# Where the simple trap-density formula suffices

In deep-level transient spectroscopy, a simple estimate of the trap density is $N_T=2N_s|\Delta C|/C_\infty$, where $N_s$ is the doping density, $\Delta C$ the capacitance step and $C_\infty$ the capacitance after emission. It comes out too low because traps near the depletion edge stay filled. In a depletion model of a GaN-like Schottky diode, the error is below 10% only in the blue wedge of Fig. 1. The wedge starts at 160–185 V, depending on doping, and closes near $1.3\times10^{17}$ cm⁻³.

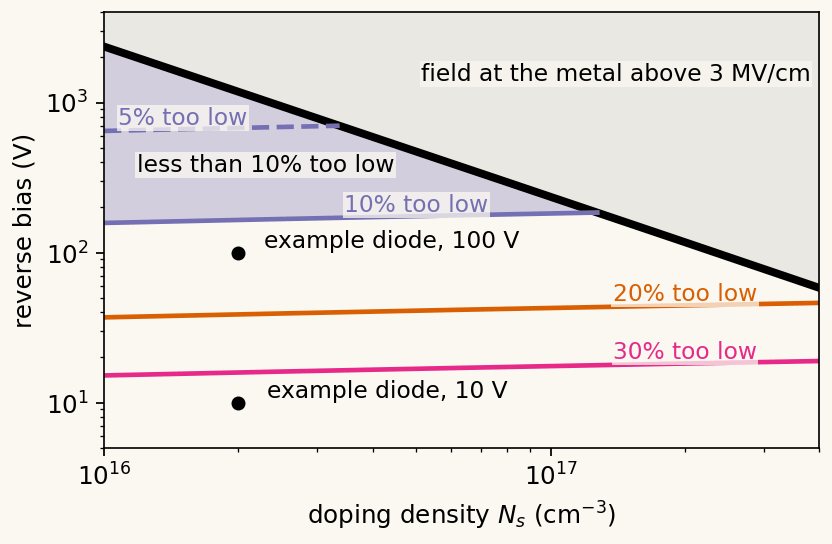

**Figure 1.** Error of the simple formula, calculated for a low density of traps 0.6 eV below the conduction band. Barrier 1.0 eV, 330 K, long filling pulse to 0 V, uniform doping, no leakage. On the black line the field at the metal reaches 3 MV/cm, a rough breakdown limit.

The filled edge region does not widen with bias, so its relative weight falls roughly as the inverse square root of the voltage. Halving the error therefore takes about four times the bias, as the steps from the orange line to the solid and then the dashed blue line show. Since the black line falls as $1/N_s$, the 5% criterion also lowers the highest usable doping nearly fourfold, to the right-hand end of the dashed line.